# Where does the inverse-square diffusivity of the kick-out mechanism hold?

## Question

Gold enters a silicon wafer at 1100 °C by the kick-out reaction $A_i\rightleftharpoons A_s+I$: an interstitial gold atom takes a lattice site and ejects a silicon self-interstitial. If $A_i$ is at its solubility and the self-interstitials have to leave through the faces, the substitutional concentration $C_s$ is supposed to spread with

$$D_{\rm eff}=\frac{D_IC_I^*}{C_s^*}\left(\frac{C_s^*}{C_s}\right)^2,$$

where stars mark equilibrium values. How can an immobile species have a diffusivity, and what stops it from diverging as $C_s\to0$? Which small parameters hide in the formula, what are the corrections, and how long does a wafer near saturation take to fill?

## Answer

Each atom that becomes substitutional leaves one self-interstitial to be removed, and $D_{\rm eff}$ describes that outflow rewritten in terms of $C_s$. The formula is the limit in which four dimensionless groups vanish.

### 1. Model and dimensional analysis

Take a slab $-L<x<L$ at constant temperature. The three species are dilute and neutral, $A_s$ is immobile, and $A_i$ and $I$ have constant diffusivities $D_i$ and $D_I$. The model has no vacancies and no interior sinks. Both faces hold $C_i=C_i^*$ and $C_I=C_I^*$. With the mass-action rate $G=k_fC_i-k_bC_sC_I$,

$$\partial_tC_s=G,\qquad \partial_tC_I=D_I\partial_x^2C_I+G,\qquad \partial_tC_i=D_i\partial_x^2C_i-G.$$

Define $u=C_s/C_s^*$, $v=C_i/C_i^*$ and $w=C_I/C_I^*$. Since $G$ vanishes at equilibrium, $G=(C_s^*/t_r)(v-uw)$, with the reaction time $t_r=1/(k_bC_I^*)$.

There are seven parameters: three equilibrium concentrations, two diffusivities, $t_r$ and $L$. The units of concentration, length and time can be chosen independently, which leaves four groups. Put

$$D^*=\frac{D_IC_I^*}{C_s^*},\qquad \xi=\frac xL,\qquad \tau=\frac{D^*t}{L^2},$$

$$\varepsilon=\frac{C_I^*}{C_s^*},\qquad \beta=\frac{D_IC_I^*}{D_iC_i^*},\qquad \gamma=\frac{D^*}{D_i},\qquad \delta=\frac{D^*t_r}{L^2}.$$

With coordinate subscripts denoting derivatives, the equations become

$$\delta\,u_\tau=v-uw,\tag{1}$$

$$u_\tau-\varepsilon w_\tau=-w_{\xi\xi},\tag{2}$$

$$\beta u_\tau+\gamma v_\tau=v_{\xi\xi}.\tag{3}$$

Thus $\varepsilon$ measures the storage of self-interstitials, $\beta$ the depletion of interstitial gold, $\gamma$ its filling time and $\delta$ the lag of the reaction. A uniform starting level $u_0<1$ is a fifth parameter.

### 2. The inverse-square limit

Set all four groups to zero. Equation (3) with $v=1$ on both faces gives $v=1$ throughout. Equation (1) then gives $w=1/u$, and (2) becomes

$$u_\tau=-\left(\frac1u\right)_{\xi\xi}=\left(\frac{u_\xi}{u^2}\right)_\xi.\tag{4}$$

In physical units,

$$\boxed{\;\partial_tC_s=\partial_x\left(D_{\rm eff}\,\partial_xC_s\right),\qquad D_{\rm eff}=\frac{D^*}{u^2}=\frac{D_IC_I^*}{C_s^*}\left(\frac{C_s^*}{C_s}\right)^2\;}$$

The apparent gold flux $-D_{\rm eff}\partial_xC_s$ equals $+D_I\partial_xC_I$, the self-interstitial flux reversed. The square comes from differentiating $C_I\propto1/C_s$. In this limit $D_I$ and $C_I^*$ enter through their product, and at fixed $u_0$ every time scales as $L^2C_s^*/(D_IC_I^*)$.

### 3. Storage of self-interstitials: $\varepsilon$

Keep $\varepsilon$ and set the other groups to zero. Again $w=1/u$, but the conserved density in (2) is now $n=u-\varepsilon/u$. Because $n_\xi=(1+\varepsilon/u^2)u_\xi$, it diffuses with

$$D_\varepsilon=\frac{D^*}{u^2+\varepsilon}\simeq\begin{cases}D_{\rm eff}\,(1-\varepsilon/u^2),&u^2\gg\varepsilon,\\ D_I\,(1-u^2/\varepsilon),&u^2\ll\varepsilon.\end{cases}$$

The divergence is therefore capped at $D_I$. The expansion parameter $\varepsilon/u^2$ equals the local ratio $C_I/C_s$, so the condition $C_I\ll C_s$ concerns the supersaturated concentration. The crossover lies at $u=\sqrt\varepsilon$, that is, at $C_s=\sqrt{C_s^*C_I^*}$.

### 4. Supply of interstitial gold: $\beta$

Now keep $\beta$ alone. Equations (2) and (3) give $(v+\beta w)_{\xi\xi}=0$, and the face values fix $v+\beta w=1+\beta$. Together with $v=uw$,

$$w=\frac{1+\beta}{u+\beta},\qquad 1-v=\frac{\beta(1-u)}{u+\beta}.$$

Inserting $w$ in (2) gives the diffusivity

$$D_\beta=\frac{D^*(1+\beta)}{(u+\beta)^2}\simeq\begin{cases}D_{\rm eff}\,[1-\beta(2/u-1)],&\beta\ll u,\\ D^*(1+\beta)\beta^{-2}\,(1-2u/\beta),&u\ll\beta.\end{cases}$$

This is a second cap on the divergence, with its crossover at $u=\beta$. Below that level the interstitial gold is depleted and the premise $C_i=C_i^*$ fails.

For $\beta\gg1$ the whole range $u\le1$ is limited by supply:

$$D_\beta\simeq\frac{D_iC_i^*}{C_s^*}\left(1+\frac{1-2u}{\beta}\right).$$

The leading term is independent of concentration and contains no self-interstitial parameter.

For any $\beta$, the shifted variable $U=(u+\beta)/(1+\beta)$ obeys (4) in the time $\tau/(1+\beta)$, with $U=1$ on the faces. Solutions of (4) therefore carry over to finite $\beta$.

### 5. Near saturation: $\delta$, $\gamma$ and all groups together

Write $u=1-a$, $w=1+b$ and $v=1-c$, and linearise. The slowest spatial mode that vanishes on the faces is proportional to $e^{-\lambda\tau}\cos q\xi$ with $q=\pi/2$. Equations (1) to (3) give

$$\delta\lambda a=a-b-c,\qquad b=\frac{\lambda a}{q^2-\varepsilon\lambda},\qquad c=\frac{\beta\lambda a}{q^2-\gamma\lambda},$$

and hence

$$\frac1\lambda=\delta+\frac1{q^2-\varepsilon\lambda}+\frac{\beta}{q^2-\gamma\lambda}.\tag{5}$$

The smallest root sets the relaxation time $t_1=L^2/(D^*\lambda)$. When all groups vanish, $t_1$ equals

$$t_d=\frac{4L^2}{\pi^2D^*}.$$

**Reaction lag.** With $\delta$ alone kept, $t_1=t_d+t_r$. For small $\delta$ this is the diffusion time lengthened by the factor $1+q^2\delta$. For large $\delta$ the rate is $t_r^{-1}[1-1/(q^2\delta)]$ to first order, and its leading term is independent of thickness. The crossover $t_d=t_r$ lies at the half-thickness

$$L_\times=\frac\pi2\sqrt{D^*t_r}.$$

**Filling by interstitial gold.** For $\varepsilon=\delta=0$, equation (5) reads $(q^2-\lambda)(q^2-\gamma\lambda)=\beta q^2\lambda$. To first order in $\beta$ at fixed $\gamma\ne1$, the smaller root is

$$\lambda\simeq\begin{cases}q^2\,[1-\beta/(1-\gamma)],&\gamma<1,\\ (q^2/\gamma)\,[1-\beta/(\gamma-1)],&\gamma>1.\end{cases}$$

For $\gamma>1$ and $\beta\ll\gamma-1$, the slowest process is the diffusion of $A_i$ across the slab, with time $4L^2/(\pi^2D_i)$. Since $\beta/\gamma=C_s^*/C_i^*$, this regime requires $C_i^*\gg C_s^*$.

**All groups small.** Putting $\lambda\simeq q^2$ on the right of (5) and expanding gives

$$t_1\simeq t_d\,(1+\beta+\varepsilon+q^2\delta).\tag{6}$$

The group $\gamma$ first appears at second order, in the product $\beta\gamma$.

### 6. Starting level and time

Return to (4), with $u=u_0$ initially and $u=1$ on the faces. In terms of $w=1/u$ it reads $w_\tau=w^2w_{\xi\xi}$.

Introduce $y=\int_0^\xi u\,d\xi'$, the gold content counted from the midplane. Then $y_\xi=1/w$, and (4) with the symmetry of the slab gives $y_\tau=-w_\xi$. In the variables $(y,\tau)$ the left side of the equation for $w$ becomes $w_\tau-w_y^2/w$ and the right side becomes $w_{yy}-w_y^2/w$. What remains is linear:

$$w_\tau=w_{yy}.$$

The faces sit at $y=\pm\bar u(\tau)$, where $\bar u$ is the mean of $u$. At $y=\bar u$ the conditions are $w=1$ and $d\bar u/d\tau=-w_y$.

**Early times, $\tau\ll u_0^2$.** The disturbance from each face has not yet reached $y=0$. The solution near the right face is

$$w=\frac1{u_0}-\frac{1/u_0-1}{1+\operatorname{erf}\mu}\operatorname{erfc}\frac{u_0-y}{2\sqrt\tau},\qquad \bar u=u_0+2\mu\sqrt\tau.$$

It has $w=1$ at $y=\bar u$, and the condition on $d\bar u/d\tau$ fixes $\mu$:

$$\sqrt\pi\,\mu\,e^{\mu^2}(1+\operatorname{erf}\mu)=\frac1{u_0}-1.\tag{7}$$

The uptake per unit area of one face is

$$N=2\mu C_s^*\sqrt{D^*t}.$$

For a small deficit $a_0=1-u_0$, the left side of (7) is $\sqrt\pi\mu+2\mu^2+\dots$ and the right side is $a_0+a_0^2+\dots$, so

$$\mu\simeq\frac{a_0}{\sqrt\pi}\left[1+\left(1-\frac2\pi\right)a_0\right].\tag{8}$$

For $u_0\to0$, equation (7) tends to $2\sqrt\pi\,\mu e^{\mu^2}=1/u_0$. Taking logarithms and iterating once gives

$$\mu^2\simeq\Lambda-\tfrac12\ln\Lambda,\qquad \Lambda=\ln\frac1{2\sqrt\pi\,u_0}.$$

The interior diffusivity grows as $u_0^{-2}$, yet the uptake coefficient grows as the square root of a logarithm. The crossover between the two forms, taken at $\mu=1$, lies at $u_0=$ 0.101.

**Intermediate times, for $u_0\ll1$.** Let $u_0\to0$ at fixed $\tau/u_0^2$. Then $\mu\to\infty$, so the faces recede by infinitely many diffusion lengths in $y$. The initial box, of height $1/u_0$ on $|y|<u_0$, spreads as on an infinite line. Convolving it with the heat kernel gives the midplane value

$$u_m=\frac{u_0}{\operatorname{erf}\left(u_0/2\sqrt\tau\right)}\simeq\sqrt{\pi\tau}\left(1+\frac{u_0^2}{12\tau}\right),$$

where the second form needs $\tau\gg u_0^2$. The leading term, $C_s=C_s^*\sqrt{\pi D^*t}/L$, no longer contains the starting level. It equals $u_0$ at $\tau=u_0^2/\pi$ and extrapolates to saturation at $\tau=1/\pi$, which locates the two crossovers of this regime. The window closes as $u_0$ approaches 1.

**Late times.** Let $E=Ae^{-q^2\tau}$, with a constant $A$ set by the earlier evolution, and expand at fixed $\xi$:

$$w=1+E\cos q\xi+E^2g(\xi)+\dots$$

The next symmetric mode decays as $e^{-9q^2\tau}$, so the $E^2$ term is the leading correction. At that order $w_\tau=w^2w_{\xi\xi}$ gives $g''+2q^2g=2q^2\cos^2q\xi$. With $g(\pm1)=0$,

$$g=\sin^2q\xi-\frac{\cos(\sqrt2\,q\xi)}{\cos(\pi/\sqrt2)}.$$

The midplane deficit is $a_m=1-u_m\simeq E+\kappa E^2$, where $\kappa=g(0)-1=-1-\sec(\pi/\sqrt2)$, or 0.651. Therefore

$$-\frac{d\ln a_m}{dt}\simeq\frac{1+\kappa a_m}{t_d}.$$

To first order in the deficit, lowering it from $a_1$ to $a_2$ takes

$$\Delta t=t_d\left[\ln\frac{a_1}{a_2}-\kappa(a_1-a_2)\right].\tag{9}$$

### 7. Numbers for the gold example

Represent gold in silicon at 1100 °C by a model with the following assumed, round parameters. The temperature enters through them, and the results are the model's.

| Parameter | Assumed value |
|---|---|
| $C_s^*$ | 5 × 10¹⁶ cm⁻³ |
| $C_i^*$ | 10¹⁵ cm⁻³ |
| $C_I^*$ | 10¹³ cm⁻³ |
| $D_i$ | 2 × 10⁻⁵ cm²/s |
| $D_I$ | 10⁻⁵ cm²/s |
| $t_r$ | 10 s |

Take a half-thickness $L=$ 250 µm and a starting level $u_0=$ 0.8. Then $D^*=$ 2.00 × 10⁻⁹ cm²/s and $t_d=$ 1.267 × 10⁵ s.

| Group | Value | Crossover |
|---|---|---|
| $\varepsilon$ | 2.00 × 10⁻⁴ | $C_s=$ 7.07 × 10¹⁴ cm⁻³ |
| $\beta$ | 0.00500 | $C_s=$ 2.50 × 10¹⁴ cm⁻³ |
| $\gamma$ | 1.00 × 10⁻⁴ | — |
| $\delta$ | 3.20 × 10⁻⁵ | $L=$ 2.22 µm |

On lowering $C_s$, the model meets the storage crossover before the supply crossover. The unexpanded formulas of sections 3 and 4, each taken separately, give:

| $u$ | $D_{\rm eff}$ (cm²/s) | $D_\varepsilon/D_{\rm eff}$ | $D_\beta/D_{\rm eff}$ |
|---|---|---|---|
| 1 | 2.00 × 10⁻⁹ | 1.00 | 0.995 |
| 0.8 | 3.12 × 10⁻⁹ | 1.00 | 0.993 |
| 0.1 | 2.00 × 10⁻⁷ | 0.980 | 0.912 |
| 0.01 | 2.00 × 10⁻⁵ | 0.333 | 0.447 |

From the starting level up to saturation, each correction is below 1 %. In the last row each one cuts the diffusivity by more than half.

The plot below shows $D_{\rm eff}$, $D_\varepsilon$ and $D_\beta$ against $u$ for the assumed parameters, with $\varepsilon=$ 2.00 × 10⁻⁴ and $\beta=$ 0.00500 each kept alone. Near saturation all three follow the inverse square. Below its crossover at $u=\sqrt\varepsilon$, $D_\varepsilon$ levels off at $D_I$, while $D_\beta$ bends over around $u=\beta$ and approaches the higher cap $D^*(1+\beta)/\beta^2=$ 8.04 × 10⁻⁵ cm²/s.

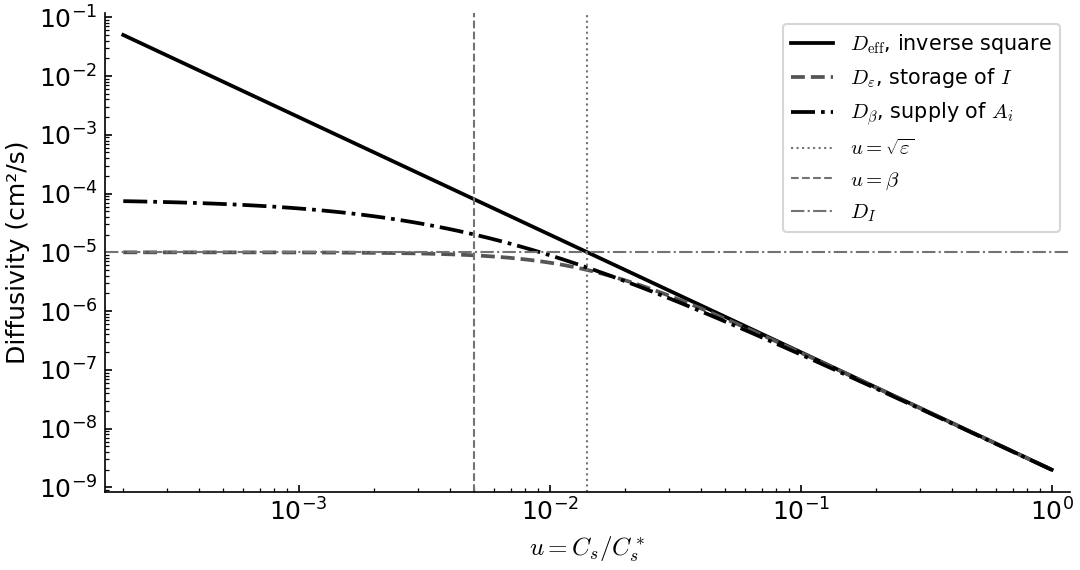

An anneal of 3600 s has $\tau=$ 0.0115, less than a tenth of $u_0^2$, and lies in the early regime. Equation (7) gives $\mu=$ 0.122, against 0.121 from (8). The uptake is $N=$ 3.28 × 10¹³ cm⁻² per face.

In the late regime, (9) gives 2.88 × 10⁵ s for lowering the midplane deficit from 0.05 to 0.005.

The final relaxation time from (5) is $t_1=$ 1.273 × 10⁵ s. By (6), its excess over $t_d$ is made up of 0.500 % from the supply of interstitial gold, 0.0200 % from the storage of self-interstitials and 0.00790 % from the reaction lag. Near saturation the model wafer therefore fills on the time $4L^2C_s^*/(\pi^2D_IC_I^*)$ to within 1 %, and the largest correction comes from the gold supply.